\subsection*{The impulse and the apse}

\textbf{Student.} A collision that sets a molecule rotating exerts a torque on it. How can a component of its angular momentum be conserved?

\textbf{Lecturer.} By being perpendicular to that torque. Take a structureless atom and a rigid linear rotor with moment of inertia $I$ and unit axis $\mathbf n$, and let $\mu$ be the reduced mass of the pair. In the centre-of-mass frame the atom has momentum $\hbar\mathbf k$ before the collision and $\hbar\mathbf k'$ after it. The collision energy is $E=\hbar^2k^2/2\mu$, the scattering angle $\theta$ lies between $\mathbf k$ and $\mathbf k'$, and angular momenta are in units of $\hbar$. We adopt three premises: the atom meets a hard, smooth, convex shell fixed to the molecule; the contact is instantaneous; and there is one contact per collision. For $\mathbf k'\neq\mathbf k$ define the kinematic apse $\mathbf a$ by
\begin{equation}
q=|\mathbf k'-\mathbf k|,\qquad \mathbf a=\frac{\mathbf k'-\mathbf k}{q}.
\end{equation}
The vector $\mathbf R$ from the centre of mass of the molecule to the atom does not change during the contact, so the orbital angular momentum changes by $q\,\mathbf R\times\mathbf a$. The rotor takes up the opposite amount:
\begin{equation}\label{kick}
\mathbf j'-\mathbf j=-q\,\mathbf R\times\mathbf a,\qquad
\mathbf j'\cdot\mathbf a=\mathbf j\cdot\mathbf a\equiv m_a .
\end{equation}

\textbf{Student.} But $\mathbf a$ changes from one collision to the next. How can it serve as an axis for an ensemble?

\textbf{Lecturer.} Selecting the outgoing direction and the final rotational energy fixes it. Let $x$, with $0\le x<1$, be the fraction of $E$ that goes into rotation, and put $r=k'/k=\sqrt{1-x}$ and $Q=q/k$. The angle $\beta$ between $\mathbf a$ and $\mathbf k$ follows from the triangle of wave vectors:
\begin{equation}\label{triangle}
Q^2=1+r^2-2r\cos\theta,\qquad
\cos\beta=\frac{k'\cos\theta-k}{|\mathbf k'-\mathbf k|}=\frac{r\cos\theta-1}{Q}.
\end{equation}
Hence $\beta$ is obtuse and $\sin\beta=r\sin\theta/Q$. Define the alignment $A_0^{(2)}$ about an axis $z$ as
\begin{equation}
A_z=\frac{3\langle j_z'^2\rangle}{J'^2}-1,
\end{equation}
where $J'>0$ is the length of $\mathbf j'$, and $J'^2=j'(j'+1)$ for a quantum level. Starting from $j=0$, Eq.~\eqref{kick} gives $m_a=0$ and so $A_a=-1$.

\textbf{Student.} That confines $\mathbf j'$ to a plane. It does not fix the alignment about $\mathbf k$, which depends on the direction within that plane.

\textbf{Lecturer.} We need a fourth premise: the initial axes $\mathbf n$ are isotropic. A smooth shell pushes along its normal, so $\mathbf a$ is the outward normal at the contact. Turning the molecule about $\mathbf a$ preserves that normal, the area of the surface element, the flux onto it and the lever arm. All azimuths of $\mathbf j'$ about $\mathbf a$ are therefore equally probable. Write $j_k'=j_a'\cos\beta+j_\perp'\sin\beta$. The cross term in the square averages to zero, and $\langle j_\perp'^2\rangle=(J'^2-\langle j_a'^2\rangle)/2$. With $P_2(y)=(3y^2-1)/2$ this gives
\begin{equation}\label{rotate}
A_k=A_aP_2(\cos\beta),
\end{equation}
and for a rotor initially at rest
\begin{equation}\label{align}
A_k=-P_2(\cos\beta)=-1+\frac32\,\frac{r^2\sin^2\theta}{1+r^2-2r\cos\theta}.
\end{equation}
Thus $A_k$ lies between $-1$ and $1/2$. We keep $j=0$ until we change it explicitly.

\subsection*{Dimensionless groups}

\textbf{Student.} Equation~\eqref{align} contains no mass and no length. Are a near-sphere and a needle supposed to behave alike?

\textbf{Lecturer.} They give the same $A_k$ at the same $x$ and $\theta$. The shell enters through the lever arm of the impulse. Let the shell be a prolate ellipsoid centred on the centre of mass, with semi-axis $L$ along $\mathbf n$, semi-axis $S$ across it, and $\Delta=L-S$. With $u=\mathbf n\cdot\mathbf a$, the point whose normal is $\mathbf a$ is
\begin{equation}
\mathbf R=\frac{S^2\mathbf a+(L^2-S^2)u\,\mathbf n}{D},\qquad
D(u)=\sqrt{S^2+(L^2-S^2)u^2}.
\end{equation}
Then $\mathbf R\times\mathbf a=(dD/du)\,\mathbf n\times\mathbf a$, and the lever arm $b=|\mathbf R\times\mathbf a|$ obeys
\begin{equation}\label{lever}
b^2=(1-u^2)\left(\frac{dD}{du}\right)^2=\Delta^2-\left(D-\frac{LS}{D}\right)^2 .
\end{equation}
So $b$ runs from $0$ to $\Delta$. The maximum lies at $u^2=S/(L+S)$, which tends to $1/2$ for a near-sphere and to $S/L$ for a needle. The rotor acquires $J'=qb$ and the energy $BJ'^2$, with $B=\hbar^2/2I$. Dividing by $E$,
\begin{equation}\label{coupling}
x=\epsilon Q^2,\qquad \epsilon=\frac{\mu b^2}{I}\le\epsilon_m=\frac{\mu\Delta^2}{I}.
\end{equation}

Now count. Of the five classical quantities $\mu$, $I$, $L$, $S$ and $E$, the first four contain no time, so $E$ cannot enter a dimensionless group. Two groups remain, $\epsilon_m$ and $S/L$. Adding $\hbar$ supplies a third, $k\Delta$. The angular momentum that would absorb the whole energy is
\begin{equation}
J_E=\sqrt{E/B}=\frac{k\Delta}{\sqrt{\epsilon_m}},\qquad x=\frac{J'^2}{J_E^2}.
\end{equation}
The classical distribution of $x$, $\theta$ and $A_k$ is therefore independent of $E$, while $J'$ scales as $\sqrt E$. The ratio $S/L$ affects how often a lever arm occurs, and $\epsilon_m$ sets the range of $\epsilon$.

\textbf{Student.} Where does Na + N$_2$ fall on these scales?

\textbf{Lecturer.} Take $E=0.5$ eV and atomic masses of 23.0 and 14.0 amu. For a model of the pair, assume a bond length $d=1.1$~\AA, so that $I=m_{\mathrm N}d^2/2$, and assume semi-axes $L=3.0$~\AA\ and $S=2.5$~\AA. Then $\mu=12.6$ amu and $k=55.0$~\AA$^{-1}$. The model has $B=0.247$ meV, $\epsilon_m=0.373$, $k\Delta=27.5$ and $J_E=45.0$. All later numbers for this pair belong to the model.

\subsection*{Weak and strong coupling}

\textbf{Student.} A longer lever should transfer more energy. Does $x$ simply grow with $\epsilon$?

\textbf{Lecturer.} It passes through a maximum. Squaring $\mathbf k'=\mathbf k+q\mathbf a$ gives $1-x=1+2Q\cos\beta+Q^2$. With Eq.~\eqref{coupling},
\begin{equation}\label{transfer}
Q=-\frac{2\cos\beta}{1+\epsilon},\qquad x=\frac{4\epsilon\cos^2\beta}{(1+\epsilon)^2}.
\end{equation}
At fixed $\beta$, weak coupling gives $x=4\epsilon\cos^2\beta\,(1-2\epsilon+\dots)$ and strong coupling gives $x=(4/\epsilon)\cos^2\beta\,(1-2/\epsilon+\dots)$. The crossover is the maximum at $\epsilon=1$, where the effective mass $I/b^2$ of the rotor equals $\mu$.

\textbf{Student.} That holds $\beta$ fixed, whereas we select $\theta$.

\textbf{Lecturer.} Then resolve $\mathbf k'$ along and across $\mathbf k$:
\begin{equation}\label{components}
r\cos\theta=\frac{\epsilon-\cos2\beta}{1+\epsilon},\qquad
r\sin\theta=-\frac{\sin2\beta}{1+\epsilon}.
\end{equation}
Put $2\beta=\pi+\theta+\delta$. Eliminating $r$, and then solving for it, gives
\begin{equation}\label{delta}
\sin\delta=\epsilon\sin\theta,\qquad r=\frac{\epsilon\cos\theta+\cos\delta}{1+\epsilon}.
\end{equation}
For $\epsilon<1$ we have $|\cos\delta|>\epsilon|\cos\theta|$, so a positive $r$ requires $\cos\delta>0$. Equation~\eqref{align} becomes
\begin{equation}\label{closed}
A_k=\frac{3\cos(\theta+\delta)-1}{4},\qquad \delta=\arcsin(\epsilon\sin\theta).
\end{equation}
Energy transfer thus turns the apse by $\delta/2$ from its elastic direction towards $-\mathbf k$. Expanding this result and $J'=2kb\sin[(\theta+\delta)/2]/(1+\epsilon)$ for small $\epsilon$,
\begin{equation}
A_k=\frac{3\cos\theta-1}{4}-\frac34\,\epsilon\sin^2\theta+O(\epsilon^2),
\end{equation}
\begin{equation}
J'=2kb\sin\frac\theta2\left[1-\epsilon\sin^2\frac\theta2+O(\epsilon^2)\right].
\end{equation}
The first correction to the alignment is largest sideways, and the relative correction to $J'$ is largest backwards.

\textbf{Student.} Your arcsine fails when $\epsilon\sin\theta$ exceeds one.

\textbf{Lecturer.} A single contact does not produce such angles. For $\epsilon>1$, Eq.~\eqref{components} makes $\cos\theta$ positive, and Eq.~\eqref{delta} then confines the atom to the cone $\theta\le\arcsin(1/\epsilon)$. For large $\epsilon$,
\begin{equation}
\tan\theta=-\frac{\sin2\beta}{\epsilon}\left[1+\frac{\cos2\beta}{\epsilon}+O(\epsilon^{-2})\right].
\end{equation}
Since $\beta$ still runs from $\pi/2$ to $\pi$, the whole range of $A_k$ is compressed into that cone. Our model has $\epsilon_m<1$, so Eq.~\eqref{closed} covers all its collisions.

\subsection*{Small and large angles}

\textbf{Student.} Then what does the model do at the two ends of the angular range?

\textbf{Lecturer.} Hold $\epsilon<1$ fixed. Near the forward direction $\theta+\delta\simeq(1+\epsilon)\theta$. Near the backward direction, with $\eta=\pi-\theta$, we have $\theta+\delta\simeq\pi-(1-\epsilon)\eta$. Therefore
\begin{equation}\label{ends}
A_k=\frac12-\frac38(1+\epsilon)^2\theta^2+O(\theta^4),\qquad
A_k=-1+\frac38(1-\epsilon)^2\eta^2+O(\eta^4).
\end{equation}
A grazing collision has its apse perpendicular to $\mathbf k$, and a head-on collision has it antiparallel. In between, $\theta+\delta$ increases monotonically, because $|d\delta/d\theta|=\epsilon|\cos\theta|/\cos\delta<1$. The alignment changes sign once, at $\cos(\theta+\delta)=1/3$. Inserting this in $\sin\delta=\epsilon\sin\theta$ gives
\begin{equation}
\tan\theta_0=\frac{2\sqrt2}{1+3\epsilon}.
\end{equation}
The zero moves from $70.5^\circ$ as $\epsilon\to0$ to $53.2^\circ$ at the model's $\epsilon_m$.

\textbf{Student.} I object to the forward limit. Put $\theta=0$ in Eq.~\eqref{align} with any $x>0$ and you get $-1$. You have just claimed $+1/2$.

\textbf{Lecturer.} You hold $x$ fixed, and I held $\epsilon$ fixed, which makes $x\simeq\epsilon\theta^2$ vanish with the angle. The limits $x\to0$ and $\theta\to0$ do not commute. Using $Q^2=(1-r)^2+4r\sin^2(\theta/2)$, rewrite Eq.~\eqref{align} as
\begin{equation}\label{twoterm}
A_k=-1+\frac32\,r\cos^2\frac\theta2\left[1+\frac{(1-r)^2}{4r\sin^2(\theta/2)}\right]^{-1}.
\end{equation}
For small $x$ at fixed $\theta$ this is
\begin{equation}
A_k=-1+\frac32\cos^2\frac\theta2\left[1-\frac x2-\frac{x^2}{8}-\frac{x^2}{16\sin^2(\theta/2)}+O(x^3)\right],
\end{equation}
whose last displayed term diverges in the forward direction. For small $\theta$ at fixed $x$ it is instead
\begin{equation}
A_k=-1+\frac32\,\frac{r^2\theta^2}{(1-r)^2}+O(\theta^4).
\end{equation}
The crossover angle $\theta_c$ makes the two terms in the bracket of Eq.~\eqref{twoterm} equal: $2\sin(\theta_c/2)=(1-r)/\sqrt r$, or $\theta_c\simeq x/2$ for small $x$. Setting $\theta=sx/2$ and letting $x\to0$ at fixed $s$ gives
\begin{equation}
A_k\to-1+\frac32\,\frac{s^2}{1+s^2},
\end{equation}
which joins your value at small $s$ to mine at large $s$.

\textbf{Student.} So at fixed $x$ the alignment rises from $-1$, peaks, and returns to $-1$. Does the shell produce that whole curve?

\textbf{Lecturer.} Ours does not. The peak follows from the identity
\begin{equation}
\sin^2\beta=r^2-\frac{r^2(r-\cos\theta)^2}{Q^2}.
\end{equation}
It lies at $\cos\theta_p=r$ and has the height $A_k=(1-3x)/2$, so no angle gives a positive alignment once $x>1/3$. At the peak $Q^2=x$, which by Eq.~\eqref{coupling} requires $\epsilon=1$. Smaller angles have smaller $Q$ and require still larger $\epsilon$. The condition $\epsilon\le\epsilon_m$ restricts classical scattering to $\theta\ge\theta_{\min}$, where
\begin{equation}
\cos\theta_{\min}=\frac{1+r^2-x/\epsilon_m}{2r}.
\end{equation}
For $j'=10$ in the model, $x=0.0543$, and the three angles are $\theta_c=1.60^\circ$, $\theta_p=13.5^\circ$ and $\theta_{\min}=22.3^\circ$. The classical collisions all lie on the falling side of the peak.

How much of each curve at fixed $x$ can the shell reach? The figure shows $A_k$ against $\theta$ for $j'=10$, $20$ and $32$ at $E=0.5$ eV, together with Eq.~\eqref{closed} for $\epsilon\to0$ and for $\epsilon_m=0.373$, between which all classical collisions lie. Each level starts from $-1$ and enters this band only after its peak, at an angle $\theta_{\min}$ that grows with $j'$.

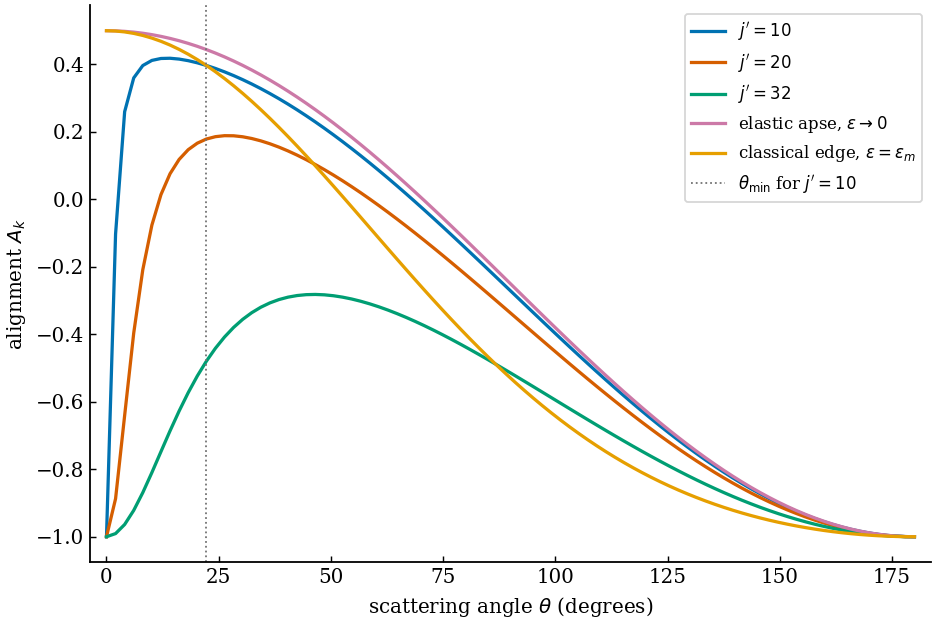

\subsection*{Few quanta and many}

\textbf{Student.} You have just put a quantum number into a classical argument. Why should $m_a$ be conserved when the rotor gains two units of angular momentum?

\textbf{Lecturer.} We need a quantum form of the impulse premise. Take the amplitude for given $\mathbf k$ and $\mathbf k'$ to be proportional to $\langle j'm'|U|jm\rangle$, where
\begin{equation}
U=e^{-iqD(u)},\qquad
U^\dagger\,\mathbf j\,U=\mathbf j-q\,\frac{dD}{du}\,\mathbf n\times\mathbf a .
\end{equation}
The second relation follows from $\mathbf j=-i\,\mathbf n\times\nabla_{\mathbf n}$ and reproduces Eq.~\eqref{kick}. Its component along $\mathbf a$ says that $U$ commutes with $j_a$, and this remains true if $U$ is multiplied by any function of $u$. From $j=0$, the state within each final level is therefore $|j',0\rangle$ about the apse. That state has $\langle j_\perp'^2\rangle=j'(j'+1)/2$ and no cross term, so Eq.~\eqref{align} holds for every populated level with $j'>0$. Since $D$ is even in $u$, these levels have even $j'$.

\textbf{Student.} Then what is left for the group $k\Delta$ to control?

\textbf{Lecturer.} The populations, through $\lambda=q\Delta=Qk\Delta$. Take $x\ll1$ and $\theta\gg x/2$, so that to leading order the levels share one $q=2k\sin(\theta/2)$, and let $\Delta/S\to0$ at fixed $\lambda$. Then $D\to S+\Delta u^2$, and $U$ is $e^{-i\lambda u^2}$ up to a constant phase. The weight of $j'=2$ in $U|0,0\rangle$ is
\begin{equation}
w_2=5\left|\int_0^1P_2(u)\,e^{-i\lambda u^2}du\right|^2
=\frac{4\lambda^2}{45}\left[1-\frac{8\lambda^2}{147}+O(\lambda^4)\right],
\end{equation}
because the integrals of $P_2$ against $u^2$, $u^4$ and $u^6$ are $2/15$, $4/35$ and $2/21$. At any $\lambda$, the mean square angular momentum is the mean of $|\nabla_{\mathbf n}U|^2$:
\begin{equation}
\langle J'^2\rangle=\int_0^1(1-u^2)(2\lambda u)^2\,du=\frac{8\lambda^2}{15}.
\end{equation}
By Eq.~\eqref{lever} this equals the classical isotropic average of $q^2b^2$. For small $\lambda$ it comes, to leading order, from a small weight in $j'=2$. For large $\lambda$ the root-mean-square $J'$ grows in proportion to $\lambda$, and higher levels must contribute. Place the crossover where $\langle J'^2\rangle=6$, the value for $j'=2$; this gives $\lambda_c=3\sqrt5/2=3.35$. With $q=2k\sin(\theta/2)$, the model reaches $\lambda_c$ at $\theta=7.00^\circ$. Sideways $q>k$, so $\lambda$ exceeds $k\Delta$, which is well above $\lambda_c$. On both sides of this crossover $A_a=-1$.

\subsection*{Initial rotation}

\textbf{Student.} The value $-1$ rests on a rotor at rest. How much of it survives if the molecule is already turning?

\textbf{Lecturer.} Take an unpolarised level $j$ and a final level $j'\ge j$, with $x=B[j'(j'+1)-j(j+1)]/E$. Because $U$ conserves $m_a$, the final density matrix is diagonal in $m_a$, so Eq.~\eqref{rotate} still applies. The populated components have $|m_a|\le j$, and hence
\begin{equation}
A_a=-1+\frac{3\langle m_a^2\rangle}{j'(j'+1)},\qquad
0\le A_a+1\le\frac{3j^2}{j'(j'+1)}.
\end{equation}
For $j'\gg j$ the correction is at most of order $(j/j')^2$. Since $|P_2|\le1$, the same bound limits the departure of $A_k$ from $-P_2(\cos\beta)$. For $j=2$ and $j'=20$ the bound is 0.0286. If in addition all $m_a$ are transferred with equal probability, then $\langle m_a^2\rangle=j(j+1)/3$ and $A_a=-1+j(j+1)/[j'(j'+1)]$. Under that extra premise the alignment is halved when $j'(j'+1)=2j(j+1)$ and vanishes at $j'=j$.

\subsection*{Sideways scattering}

\textbf{Student.} Return to $j=0$ and take $\theta=\pi/2$. The collision energy is far above $B$. Why not use the elastic apse and be done?

\textbf{Lecturer.} Because the expansion parameter is $Bj'(j'+1)/E$, and the accessible $j'(j'+1)$ grows in proportion to $E$. At this angle $Q^2=2-x$, so $x=2\epsilon/(1+\epsilon)$, and Eq.~\eqref{align} reduces to
\begin{equation}\label{side}
A_k=-\frac{1+x}{2(2-x)}=-\frac14-\frac34\,\epsilon .
\end{equation}
Its two limits, for small transfer and for a nearly stopped atom, are
\begin{equation}
A_k=-\frac14-\frac{3x}{8}-\frac{3x^2}{16}+O(x^3),\qquad
A_k=-1+\frac32r^2-\frac32r^4+O(r^6).
\end{equation}
The elastic apse gives $-1/4$. The inelastic term in Eq.~\eqref{side} equals the elastic one at $\epsilon=1/3$, that is at $x=1/2$, and this marks the crossover. Since $x$ increases with $\epsilon$, the largest classical angular momentum sideways is, for $\epsilon_m<1$,
\begin{equation}
J_R=J_E\sqrt{\frac{2\epsilon_m}{1+\epsilon_m}}=k\Delta\sqrt{\frac{2}{1+\epsilon_m}} .
\end{equation}
For small $\epsilon_m$ it is $\sqrt2\,k\Delta\,(1-\epsilon_m/2+\dots)$ and is set by the shape. As $\epsilon_m\to1$ it approaches $J_E$ and is set by the energy. The model has $J_R=33.2$, where $x=x_R=0.543$ and $A_k=-0.530$, just past the crossover. The highest even level with $j'(j'+1)\le J_R^2$ is $j'=32$. At $E=0.5$ eV and $\theta=\pi/2$ the model gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$j'$ & $x$ & $\epsilon$ & $\beta$ (degrees) & $A_k$ & $-1/4-3x/8$\\
\hline
2 & 0.003 & 0.001 & 135.0 & $-0.251$ & $-0.251$\\
10 & 0.054 & 0.028 & 135.8 & $-0.271$ & $-0.270$\\
20 & 0.207 & 0.116 & 138.3 & $-0.337$ & $-0.328$\\
32 & 0.521 & 0.352 & 145.3 & $-0.514$ & $-0.445$\\
\hline
\end{tabular}
\end{center}

The last column lies above $A_k$ by $3x^2/[8(2-x)]$. For the top level, the elastic apse gives about half the magnitude of the alignment.

\textbf{Student.} Then I raise the energy until the elastic value is recovered.

\textbf{Lecturer.} That works for a fixed level, whose departure from $-1/4$ falls as $3Bj'(j'+1)/8E$ at high energy. The level $j'=20$ becomes classically accessible sideways at $E=Bj'(j'+1)/x_R=0.191$ eV and passes the crossover $x=1/2$ at 0.207 eV. But higher levels open as $E$ rises, and the edge $J_R$ stays at $A_k=-(1+3\epsilon_m)/4$. The entries for a given $j'$ depend on the assumed bond length through $B$. The table ends at a level set by $J_R$, which depends on both the bond length and the semi-axes. About the apse, every row has $A_0^{(2)}=-1$.